\section{Sound absorption and bulk viscosity in a gas of rotating molecules}

\subsection{Premises and conventions}

A dilute gas of molecules of mass $m$ is at rest with density $\rho_0$, temperature $T_0$ and pressure $p_0$. It obeys the ideal gas law
\begin{equation}
p=\rho R_s T,\qquad R_s=\frac{k_B}{m}.
\label{eq:gas}
\end{equation}
All heat capacities are taken per unit mass: $c_v$ at constant volume, $c_p=c_v+R_s$ at constant pressure, and $\gamma=c_p/c_v$. The shear viscosity is $\eta$, the bulk viscosity $\kappa$ and the thermal conductivity $\lambda$. The viscous stress is Newtonian,
\begin{equation}
\sigma_{ij}=\eta\left(\partial_i u_j+\partial_j u_i-\tfrac23\delta_{ij}\nabla\!\cdot\mathbf u\right)+\kappa\,\delta_{ij}\nabla\!\cdot\mathbf u ,
\label{eq:stress}
\end{equation}
and the heat flux follows Fourier's law, $\mathbf q=-\lambda\nabla T$. The wave is plane, travels along $+x$ in an unbounded gas, and has so small an amplitude that products of disturbances are dropped.

Disturbances vary as $e^{i(kx-\omega t)}$ with real $\omega=2\pi f>0$ and complex $k$. The absorption coefficient is $\alpha=\operatorname{Im}k$, so that amplitudes fall as $e^{-\alpha x}$. The intensity is quadratic in the amplitude and falls as $e^{-2\alpha x}$.

\subsection{Linearised equations}

For a velocity $u(x,t)$ along $x$, Eq.~\eqref{eq:stress} gives
\begin{equation}
\sigma_{xx}=\left(2\eta-\tfrac23\eta+\kappa\right)\frac{\partial u}{\partial x}
=\left(\tfrac43\eta+\kappa\right)\frac{\partial u}{\partial x}.
\end{equation}
Let primes denote disturbances. Conservation of mass and momentum then read
\begin{align}
\frac{\partial\rho'}{\partial t}+\rho_0\frac{\partial u}{\partial x}&=0,\label{eq:mass}\\
\rho_0\frac{\partial u}{\partial t}&=-\frac{\partial p'}{\partial x}+\left(\tfrac43\eta+\kappa\right)\frac{\partial^2u}{\partial x^2}.\label{eq:mom}
\end{align}
The internal energy of an ideal gas depends on $T$ alone. Viscous heating is quadratic in $u$ and drops out, so the first law gives
\begin{equation}
\rho_0c_v\frac{\partial T'}{\partial t}=-p_0\frac{\partial u}{\partial x}+\lambda\frac{\partial^2T'}{\partial x^2}.
\label{eq:energy}
\end{equation}
The linearised gas law is
\begin{equation}
\frac{p'}{p_0}=\frac{\rho'}{\rho_0}+\frac{T'}{T_0}.
\label{eq:lingas}
\end{equation}

\subsection{Dispersion relation}

Define the two diffusivities
\begin{equation}
\nu_\ell=\frac{\tfrac43\eta+\kappa}{\rho_0},\qquad \chi=\frac{\lambda}{\rho_0c_v}.
\end{equation}
Inserting the plane wave into Eq.~\eqref{eq:mass} gives $\rho'/\rho_0=ku/\omega$. In Eq.~\eqref{eq:energy}, the relation $p_0/(\rho_0c_vT_0)=R_s/c_v=\gamma-1$ leads to
\begin{equation}
\frac{T'}{T_0}=\frac{(\gamma-1)\,k u}{\omega+i\chi k^2}
=\frac{ku}{\omega}\,\frac{\gamma-1}{1+i\chi k^2/\omega}.
\end{equation}
Equation~\eqref{eq:mom}, multiplied by $i/\rho_0$, becomes $\omega u=kp'/\rho_0-i\nu_\ell k^2u$. Substituting $p'$ from Eq.~\eqref{eq:lingas} and cancelling $u\neq0$ yields
\begin{equation}
\omega^2=k^2\left[\frac{p_0}{\rho_0}\left(1+\frac{\gamma-1}{1+i\chi k^2/\omega}\right)-i\omega\nu_\ell\right].
\label{eq:disp}
\end{equation}
With $\nu_\ell=\chi=0$ this reduces to $\omega=ck$, where
\begin{equation}
c^2=\frac{\gamma p_0}{\rho_0}=\gamma R_sT_0 .
\label{eq:c}
\end{equation}

Now introduce the dimensionless quantities
\begin{equation}
X=\left(\frac{kc}{\omega}\right)^2,\qquad N=\frac{\omega\nu_\ell}{c^2},\qquad Y=\frac{\omega\chi}{c^2}.
\end{equation}
Since $\chi k^2/\omega=YX$, multiplying Eq.~\eqref{eq:disp} by $(1+iYX)/\omega^2$ and collecting powers of $X$ gives the quadratic
\begin{equation}
AX^2+BX-1=0,\qquad A=Y\left(N+\frac{i}{\gamma}\right),\qquad B=1-i(N+Y).
\label{eq:quad}
\end{equation}
The root that tends to $1$ as $N,Y\to0$ is the sound wave,
\begin{equation}
X=\left[\frac{B}{2}+\sqrt{\frac{B^2}{4}+A}\,\right]^{-1} .
\label{eq:root}
\end{equation}
The product of the roots is $-1/A$, so the other root diverges in that limit and does not describe sound.

\subsection{Low-frequency absorption}

Low frequency means $N\ll1$ and $Y\ll1$. Put $X=1+x$ and keep terms of first order in $N$, $Y$ and $x$. The product $NY$ in $A$ is of second order, and Eq.~\eqref{eq:quad} becomes
\begin{equation}
\frac{iY}{\gamma}+x-i(N+Y)=0
\quad\Longrightarrow\quad
x=i\left(N+\frac{\gamma-1}{\gamma}Y\right).
\end{equation}
For the wave along $+x$, $k=(\omega/c)\sqrt{1+x}\simeq(\omega/c)(1+x/2)$. Its imaginary part is
\begin{equation}
\alpha=\frac{\omega}{2c}\left(N+\frac{\gamma-1}{\gamma}Y\right).
\end{equation}
Because $\chi/\gamma=\lambda/(\rho_0c_p)$, this is the Stokes--Kirchhoff formula with bulk viscosity,
\begin{equation}
\boxed{\;\alpha=\frac{\omega^2}{2\rho_0c^3}\left[\frac43\eta+\kappa+\frac{(\gamma-1)\lambda}{c_p}\right]\;}
\label{eq:SK}
\end{equation}
The classical value $\alpha_{\rm cl}$ is Eq.~\eqref{eq:SK} with $\kappa=0$. The excess is therefore proportional to the bulk viscosity:
\begin{equation}
\alpha-\alpha_{\rm cl}=\frac{\omega^2\kappa}{2\rho_0c^3}.
\label{eq:excess}
\end{equation}

\subsection{Bulk viscosity from rotational relaxation}

Let the energy reside in translation, with heat capacity $c_{\rm tr}=\tfrac32R_s$, and in rotation, with heat capacity $c_{\rm rot}$, so that $c_v=c_{\rm tr}+c_{\rm rot}$. Let $\theta_{\rm tr}$ and $\theta_{\rm rot}$ be the small departures of the two temperatures from $T_0$. Rotation is assumed to relax towards the translational temperature with a single time $\tau$:
\begin{equation}
\frac{d\theta_{\rm rot}}{dt}=\frac{\theta_{\rm tr}-\theta_{\rm rot}}{\tau}.
\label{eq:relax}
\end{equation}
The bulk viscosity is the response to a dilation rate $\Delta=\nabla\!\cdot\mathbf u$ in a spatially uniform gas, where no heat flows. To first order the first law then reads
\begin{equation}
c_{\rm tr}\frac{d\theta_{\rm tr}}{dt}+c_{\rm rot}\frac{d\theta_{\rm rot}}{dt}=-R_sT_0\,\Delta .
\label{eq:first}
\end{equation}
Let $\delta=\theta_{\rm tr}-\theta_{\rm rot}$. Using Eq.~\eqref{eq:relax} to eliminate $d\theta_{\rm rot}/dt$ from Eq.~\eqref{eq:first}, and then subtracting Eq.~\eqref{eq:relax}, one finds
\begin{equation}
\frac{d\delta}{dt}=-\frac{R_sT_0}{c_{\rm tr}}\Delta-\frac{c_v}{c_{\rm tr}}\frac{\delta}{\tau}.
\label{eq:delta}
\end{equation}
For $\Delta\propto e^{-i\omega t}$ the driven solution is
\begin{equation}
\delta=-\frac{\tau R_sT_0}{c_v}\,\frac{\Delta}{1-i\omega\tau c_{\rm tr}/c_v}.
\end{equation}

The temperature $T_0+\theta$ in the fluid equations is defined by the total energy, $c_v\theta=c_{\rm tr}\theta_{\rm tr}+c_{\rm rot}\theta_{\rm rot}$. Hence $\theta_{\rm tr}-\theta=(c_{\rm rot}/c_v)\delta$. The normal pressure comes from translational motion and exceeds the gas-law pressure at $\theta$ by
\begin{equation}
\rho_0R_s(\theta_{\rm tr}-\theta)=-\kappa(\omega)\,\Delta,\qquad
\kappa(\omega)=\frac{\kappa}{1-i\omega\tau c_{\rm tr}/c_v},
\label{eq:kappaw}
\end{equation}
with the low-frequency coefficient
\begin{equation}
\kappa=p_0\tau\,\frac{R_sc_{\rm rot}}{c_v^2}.
\label{eq:kappa}
\end{equation}
The sign agrees with Eq.~\eqref{eq:stress}, in which the bulk term contributes $-\kappa\Delta$ to the pressure. A constant $\kappa$ may be used in Eq.~\eqref{eq:SK} when $\omega\tau c_{\rm tr}/c_v\ll1$. This is the condition for working below rotational dispersion.

\subsection{Pressure scaling and the collision number}

The rotational collision number is defined here by
\begin{equation}
Z_{\rm rot}=\frac{\tau}{\tau_c},\qquad \tau_c=\frac{\pi\eta}{4p_0}.
\label{eq:Z}
\end{equation}
This convention uses the time $\tau$ of Eq.~\eqref{eq:relax}. At fixed volume and energy, Eq.~\eqref{eq:delta} shows that $\delta$ decays with the shorter time $\tau c_{\rm tr}/c_v$. A collision number based on that time would be smaller by the factor $c_{\rm tr}/c_v$.

Inserting Eq.~\eqref{eq:Z} into Eq.~\eqref{eq:kappa} cancels the pressure:
\begin{equation}
\kappa=\frac{\pi}{4}\,\frac{R_sc_{\rm rot}}{c_v^2}\,\eta\,Z_{\rm rot}
\quad\Longleftrightarrow\quad
Z_{\rm rot}=\frac{4c_v^2}{\pi R_sc_{\rm rot}}\,\frac{\kappa}{\eta}.
\label{eq:Zkappa}
\end{equation}
Take $\eta$, $\lambda$, $Z_{\rm rot}$ and the heat capacities to depend on temperature but not on pressure. Then $\kappa$ and $c$ are also independent of pressure. With $\rho_0=p_0/(R_sT_0)$ and $\omega=2\pi f$, Eq.~\eqref{eq:SK} becomes
\begin{equation}
\frac{\alpha p_0}{f^2}=\frac{2\pi^2R_sT_0}{c^3}\left[\frac43\eta+\kappa+\frac{(\gamma-1)\lambda}{c_p}\right].
\label{eq:scaled}
\end{equation}
The right side is constant at fixed temperature. The parameters $N$, $Y$ and $\omega\tau$ are all proportional to $f/p_0$, so the low-frequency conditions set an upper bound on $f/p_0$. Solving Eq.~\eqref{eq:scaled} for the bulk viscosity gives
\begin{equation}
\kappa=\frac{c^3}{2\pi^2R_sT_0}\,\frac{\alpha p_0}{f^2}-\frac43\eta-\frac{(\gamma-1)\lambda}{c_p}.
\label{eq:invert}
\end{equation}
One absorption reading thus fixes $\kappa$, and Eq.~\eqref{eq:Zkappa} then fixes $Z_{\rm rot}$, provided that $\eta$, $\lambda$ and the heat capacities are known and rotation is the only internal energy that relaxes.

\subsection{Numerical illustration: a model of H$_2$ at 300 K}

Consider a model gas with the molecular mass of H$_2$, 2.016 amu, at 300 K and 100 kPa. Its rotational heat capacity is assumed to be $c_{\rm rot}/R_s=$ 1, and vibration is assumed to take up no energy. Then $c_v/R_s=$ 2.50, $c_p/R_s=$ 3.50 and $\gamma=$ 1.40, and the factor that multiplies $\kappa/\eta$ in Eq.~\eqref{eq:Zkappa} to give $Z_{\rm rot}$ is 7.96.
The viscosity is assumed to be 9 × 10⁻⁶ Pa s and the thermal conductivity 0.18 W/(m K). An invented absorption reading of 0.33 m$^{-1}$ at 100 kHz serves as the datum. The results below belong to this model.

Equation~\eqref{eq:c} gives a sound speed of 1320 m/s, and the gas law gives a density of 0.0808 kg/m$^3$. The reading corresponds to $\alpha p_0/f^2=$ 3.30 × 10⁻⁶ Pa s$^2$/m. The bracket in Eq.~\eqref{eq:scaled} is therefore 3.08 × 10⁻⁴ Pa s, of which shear viscosity and heat conduction supply 1.70 × 10⁻⁵ Pa s. The classical absorption is 0.0182 m$^{-1}$, less than a tenth of the reading. Equation~\eqref{eq:invert} yields
\begin{center}
$\kappa=$ 2.91 × 10⁻⁴ Pa s,\qquad $\kappa/\eta=$ 32.3,\qquad $Z_{\rm rot}=$ 257.
\end{center}

The corresponding relaxation time is $\tau=Z_{\rm rot}\tau_c=$ 18.2 ns, so that $\omega\tau c_{\rm tr}/c_v=$ 0.00686. The other two expansion parameters are $N=$ 0.00136 and $Y=$ 7.84 × 10⁻⁵. All three are below one hundredth, as the low-frequency expansion requires.

The inversion can be tested without that expansion by inserting $\kappa(\omega)$ from Eq.~\eqref{eq:kappaw} in $N$ and evaluating the root~\eqref{eq:root}. The resulting absorption, $(\omega/c)\operatorname{Im}\sqrt X$, is 0.3300 m$^{-1}$. It agrees with the reading to within one part in a thousand, so the values of $\kappa$ and $Z_{\rm rot}$ reproduce the datum from which they were obtained.

Up to what frequency may a constant $\kappa$ be used in this model? The plot shows $\alpha/f^2$ at 300 K and 100 kPa from the dispersion relation with $\kappa(\omega)$, with heat conduction kept to first order, beside the low-frequency values of Eq.~\eqref{eq:SK} with constant $\kappa$ and with $\kappa=0$. The curve follows the constant-$\kappa$ line at low frequency, has dropped to about half of it at the marked 14.6 MHz, where $\omega\tau c_{\rm tr}/c_v=1$, and then approaches the classical level.

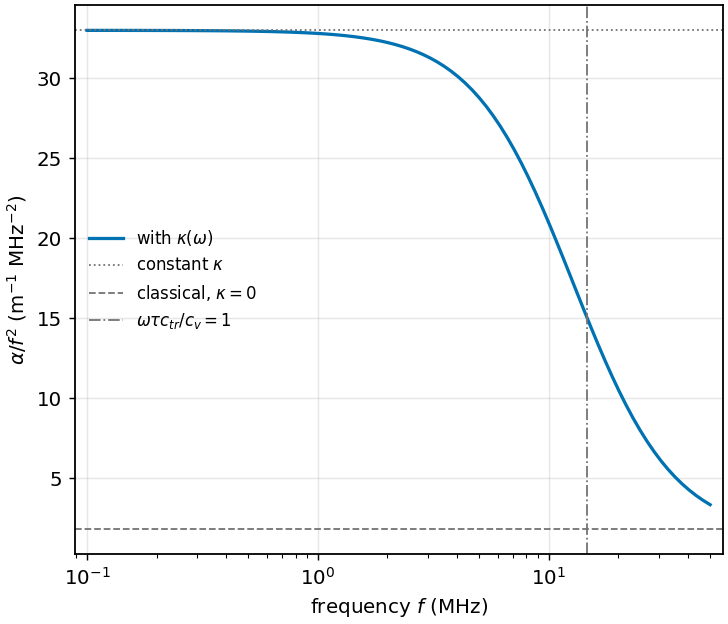

